# Freezing-Point Depression in a Pattern Gap

If the liquid in a pattern gap is frozen completely and the solid is then removed by sublimation, no liquid–vapour meniscus forms in the gap, and so no meniscus can pull its walls together. One way to freeze the liquid is to let solid grow into the gap from its mouth. The derivation below finds the undercooling at which the solid can enter. At each **Predict** prompt, stop and write down your own answer before reading on.

## The premises

The gap is a slot between two rigid, parallel walls a distance $d$ apart. One end of the slot, its mouth, is covered by solid. The other end opens to liquid at pressure $p_0$ that contains no solid of its own. The temperature $T$ is uniform.

1. **Melting point.** $T_m$ is the temperature at which solid and liquid coexist across a flat interface, with both at pressure $p_0$. The undercooling is $\Delta T = T_m - T$, counted positive below the melting point.
2. **Bulk phases.** The solid is incompressible, with density $\rho_s$, and its stress is an isotropic pressure. Solid and liquid have equal specific heats at pressure $p_0$ between $T$ and $T_m$. The heat of fusion per mass is $h_f > 0$.
3. **Interface.** The solid–liquid interfacial energy per area, $\gamma_{sl}$, does not depend on orientation, curvature or temperature.
4. **Wetting walls.** With $\gamma_{ws}$ and $\gamma_{wl}$ for the wall–solid and wall–liquid energies, $\gamma_{ws} > \gamma_{wl} + \gamma_{sl}$. A liquid film therefore stays between solid and wall, because replacing it by direct contact would raise the energy. The film has the energy $\gamma_{wl}+\gamma_{sl}$ per area and is given zero thickness in the geometry.
5. **Growth.** The solid outside the slot is held in place. All solid inside the slot grows from the mouth, by freezing at its front and not by sliding. The front has the same shape at every position along the walls, and the corners of the mouth are sharp.

Temperature and the pressure of the liquid reservoir are fixed. By the second law, a spontaneous change cannot raise

$$\Phi = U - TS + p_0 V ,$$

where $U$, $S$ and $V$ are the energy, entropy and volume of solid, liquid and interfaces together. The whole problem is to find how $\Phi$ changes as the solid grows.

## Step 1: What does freezing gain?

Let $g_l$ and $g_s$ be the Gibbs energies per mass of liquid and solid at $(T, p_0)$, and let $\Delta g = g_l - g_s$.

**Predict:** What is $\Delta g$ at $T_m$, and what sign does it take below $T_m$?

At $T_m$ the two phases coexist across a flat interface, so $\Delta g = 0$. For other temperatures write

$$\Delta g = \Delta h - T\,\Delta s ,$$

with $\Delta h$ and $\Delta s$ the enthalpy and entropy per mass of liquid minus those of solid. Equal specific heats make both differences independent of temperature. Hence $\Delta h = h_f$, and the condition $\Delta g(T_m)=0$ gives $\Delta s = h_f/T_m$. Therefore

$$\Delta g = h_f\left(1-\frac{T}{T_m}\right) = \frac{h_f\,\Delta T}{T_m}. \tag{1}$$

This is positive below $T_m$: the solid has the lower Gibbs energy there.

The solid in the slot may be at a pressure other than $p_0$. Since it is incompressible, neither its volume per mass nor its Helmholtz energy per mass changes with pressure. Its contribution to $\Phi$ is thus $g_s(T,p_0)$ per mass, whatever its actual pressure.

A volume $V_s$ of new solid contains the mass $\rho_s V_s$. Freezing this mass lowers the bulk part of $\Phi$ by $P V_s$, where

$$P = \rho_s\,\Delta g = \frac{\rho_s h_f\,\Delta T}{T_m}. \tag{2}$$

$P$ is an energy per volume, which is also a pressure. The density of the solid appears because $V_s$ measures the space taken by solid. Any mismatch with the volume of the consumed liquid is made up by flow to or from the reservoir, and the term $p_0V$ accounts for that work.

## Step 2: What does a longer tongue cost?

Suppose a tongue of solid already reaches into the slot. It has two flat sides along the walls and a rounded cap at its tip. Let the tip advance by $\delta x$ with the cap unchanged in shape.

**Predict:** Which interfaces grow, and by how much per unit length along the walls?

The cap moves but keeps its area. Each flat side lengthens by $\delta x$. Before the advance, the wall there has the energy $\gamma_{wl}$ per area. Afterwards it has $\gamma_{wl}+\gamma_{sl}$, because the film remains. The wall–liquid terms cancel, and the two sides together cost $2\gamma_{sl}\,\delta x$.

The new solid has the volume $d\,\delta x$ per unit length along the walls. With $F$ denoting $\Phi$ per unit length along the walls,

$$\delta F = (2\gamma_{sl} - P d)\,\delta x. \tag{3}$$

The tongue lengthens with falling $F$ if $Pd > 2\gamma_{sl}$. If $Pd < 2\gamma_{sl}$, each further advance raises $F$. The boundary between the two cases is $P = 2\gamma_{sl}/d$. Inserting equation (2) gives the undercooling

$$\boxed{\Delta T_d = \frac{2\,\gamma_{sl}\,T_m}{\rho_s h_f\, d}} \tag{4}$$

This settles the fate of a tongue that is already there. The solid must first get past the mouth, and that step could have a higher threshold of its own.

## Step 3: Can the front get through the mouth?

At the mouth the front starts flat, spanning the two corners. It then bulges into the slot while its edges stay at the corners. In static equilibrium a uniform pressure difference across the front demands a uniform curvature, so the front is a circular arc in cross-section.

Let the arc meet the plane of the mouth at the angle $\theta$, with $\theta=0$ for a flat front and $\theta=\pi/2$ for a half circle. Its radius $r$, its length $L$ and the area $A$ between arc and mouth plane are

$$r=\frac{d}{2\sin\theta},\qquad L = 2r\theta = \frac{d\,\theta}{\sin\theta},\qquad A = r^2(\theta-\sin\theta\cos\theta).$$

**Predict:** As the bulge grows from flat to half circle, does its radius rise or fall?

It falls, from infinity to $d/2$. The curvature $1/r = 2\sin\theta/d$ climbs from zero to $2/d$. To see what this does to the free energy, differentiate $L$ and $A$:

$$\frac{dL}{d\theta} = \frac{d\,(\sin\theta-\theta\cos\theta)}{\sin^2\theta},\qquad
\frac{dA}{d\theta} = \frac{d^2(\sin\theta-\theta\cos\theta)}{2\sin^3\theta}.$$

The bracket $\sin\theta-\theta\cos\theta$ is zero at $\theta=0$, and its derivative $\theta\sin\theta$ is positive for $0<\theta\le\pi/2$. The bracket is therefore positive, and both $L$ and $A$ increase with $\theta$. Dividing one derivative by the other gives

$$\frac{dL}{dA}=\frac{2\sin\theta}{d}=\frac1r .$$

Apart from a constant, the free energy of the bulge per unit length along the walls is $F=\gamma_{sl}L-PA$. Its slope is

$$\frac{dF}{d\theta} = \left(\frac{2\gamma_{sl}\sin\theta}{d}-P\right)\frac{dA}{d\theta}. \tag{5}$$

**Predict:** Where does the front stop if $0<P<2\gamma_{sl}/d$?

It stops where the bracket in equation (5) vanishes. By equations (2) and (4), this is at

$$\sin\theta_{eq}=\frac{Pd}{2\gamma_{sl}}=\frac{\Delta T}{\Delta T_d}. \tag{6}$$

For smaller angles $F$ falls as the front bulges, and for larger angles it rises. The angle $\theta_{eq}$ is therefore a minimum, and the front rests at the mouth as a shallow arc.

If $\Delta T>\Delta T_d$, the bracket in equation (5) is negative for every angle up to $\pi/2$. The front bulges to a half circle with falling $F$. At that point it is tangent to the walls and leaves the corners. Equation (3) then takes over, and $F$ keeps falling. At $\Delta T=\Delta T_d$ the front reaches the half circle, and further advance leaves $F$ unchanged.

Mouth and slot thus share the same threshold. The mouth adds no barrier above it.

## Step 4: Could another shape slip in earlier?

The arcs are the equilibrium shapes at the mouth. A fluctuation might produce some other shape, so it is worth asking how deep any solid connected to the mouth could reach at $\Delta T<\Delta T_d$.

Let the deepest point of the solid lie at depth $x$. The front runs from one corner to this point and back to the other corner.

**Predict:** What is the shortest possible length of such a front?

Two straight segments are the shortest path through a given point. Among all points at depth $x$, the one midway between the walls gives the smallest sum, so

$$L\ge\sqrt{d^2+4x^2}\ge 2x .$$

The solid lies inside a rectangle of width $d$ and depth $x$, so $A\le d\,x$. Compared with a flat front of length $d$, the free energy therefore changes by

$$F-F_{\text{flat}} = \gamma_{sl}(L-d)-PA \;\ge\; \gamma_{sl}(2x-d)-P d\,x .$$

The lower bound is positive as soon as $x$ exceeds

$$x_{\max}=\frac{\gamma_{sl}\,d}{2\gamma_{sl}-Pd}=\frac{d}{2\,(1-\Delta T/\Delta T_d)} . \tag{7}$$

Below the threshold undercooling, any front deeper than $x_{\max}$ has more free energy than the flat front it came from. Solid cannot fill a slot deeper than $x_{\max}$ without passing through such states. No choice of shape removes the threshold for a deep slot.

## Step 5: The same result from pressures

A second route checks the factor of two and shows where the density comes from.

**Predict:** For a half-circular cap, which side of the front has the higher pressure, and by how much?

The solid is on the concave side, so its pressure $p_s$ is the higher one. The cap is curved in one direction, with radius $d/2$, and straight along the walls. Laplace's law gives

$$p_s-p_0=\gamma_{sl}\left(\frac{1}{d/2}+0\right)=\frac{2\gamma_{sl}}{d}.$$

Equilibrium for exchange of matter across the cap requires equal Gibbs energies per mass, each taken at the pressure of its own phase. For the incompressible solid, this energy is $g_s(T,p_0)+(p_s-p_0)/\rho_s$. Setting it equal to $g_l(T,p_0)$ gives

$$\Delta g=\frac{p_s-p_0}{\rho_s}
\quad\Longrightarrow\quad
\frac{h_f\,\Delta T}{T_m}=\frac{2\gamma_{sl}}{\rho_s d},$$

which is equation (4) again.

**Predict:** What changes if the solid is at $p_0$ and the liquid ahead of the cap is at the lower pressure $p_0-2\gamma_{sl}/d$?

Now the liquid carries the pressure shift. If it is incompressible with density $\rho_l$, its Gibbs energy per mass is $g_l(T,p_0)-2\gamma_{sl}/(\rho_l d)$. Equating this to $g_s(T,p_0)$ gives the same formula with $\rho_l$ in place of $\rho_s$. The solid density in equation (4) thus belongs to the premise that the liquid is held at $p_0$.

## Step 6: Test your understanding on a round hole

**Predict:** Replace the slot by a round hole of diameter $d$, with the other premises unchanged. Is the threshold for lengthening a tongue the same?

An advance $\delta x$ now creates the interface area $\pi d\,\delta x$ and the solid volume $\pi d^2\delta x/4$. The balance is

$$P\,\frac{\pi d^2}{4}=\gamma_{sl}\,\pi d
\quad\Longrightarrow\quad P=\frac{4\gamma_{sl}}{d}.$$

The required undercooling is twice that of a slot of the same width. The hole confines the solid in two directions, and its cap is a hemisphere with two equal curvatures.

## Numerical illustration: a model of cyclohexanol between titanium nitride walls

The model has a slot of width $d=$ 20 nm on a stage held at 290 K. All material parameters are assumed round values: $T_m=$ 300 K, $\gamma_{sl}=$ 0.01 J/m², $\rho_s=$ 1000 kg/m³ and $h_f=$ 20000 J/kg. Complete wetting of the walls by the liquid is assumed as well. The results belong to this model and are not measured properties of cyclohexanol or titanium nitride.

**Predict:** The stage is colder than the bulk melting point. Does the slot freeze?

Equation (4) gives the threshold

$$\Delta T_d=\frac{2\gamma_{sl}T_m}{\rho_s h_f d}= 15\ \text{K}.$$

The solid front can enter below $T_m-\Delta T_d=$ 285 K. The stage is warmer than this. Its undercooling is 10 K, a fraction 0.667 of the threshold, so the slot stays liquid beneath the solid.

Equation (6) gives the resting shape of the front: it meets the mouth plane at 41.8 degrees. The depth of the bulge is $r(1-\cos\theta_{eq})=(d/2)\tan(\theta_{eq}/2)$, or 3.82 nm. By equation (7), a front of any shape that reaches deeper than 30 nm has more free energy than the flat front.

Step 3 is illustrated by the plot of the free energy against the depth of the tip, for the 20 nm slot at three stage temperatures: first the front bulges as an arc, then, beyond the half circle, it advances as a tongue. At 290 K the curve has a minimum at the shallow resting arc and rises from there on. At the threshold, 285 K, it falls to the half circle and then stays level, while on the colder stage it falls all the way, with no barrier at the mouth.

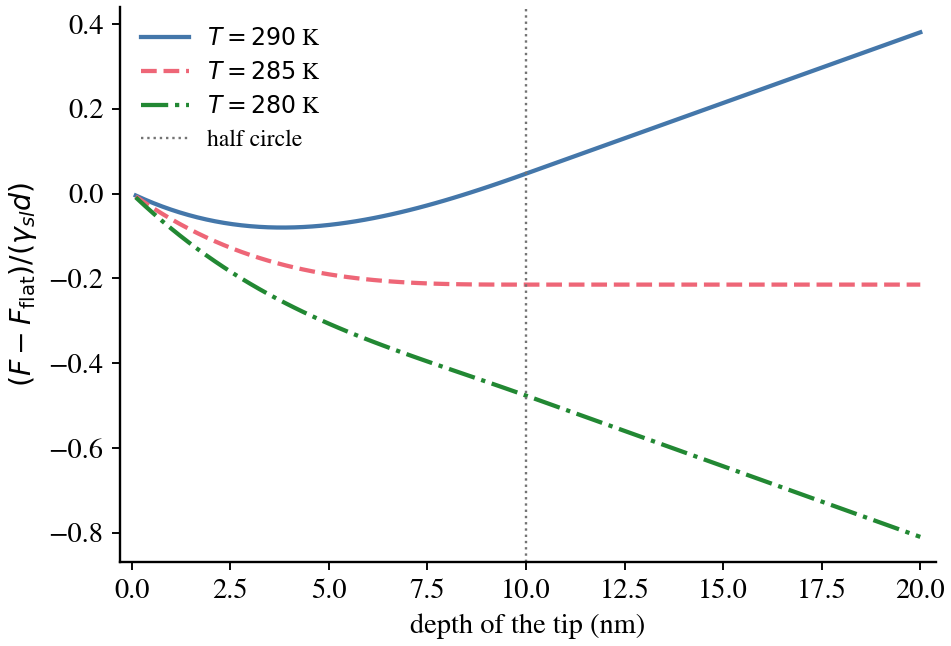

Solving equation (4) for the width at the stage's undercooling gives the narrowest slot that the front can enter at this temperature:

$$d_{\min}=\frac{2\gamma_{sl}T_m}{\rho_s h_f\,\Delta T}= 30\ \text{nm}.$$

In the model, the 20 nm slot is narrower than this limit. To freeze it from the mouth, the stage must be cooled below 285 K.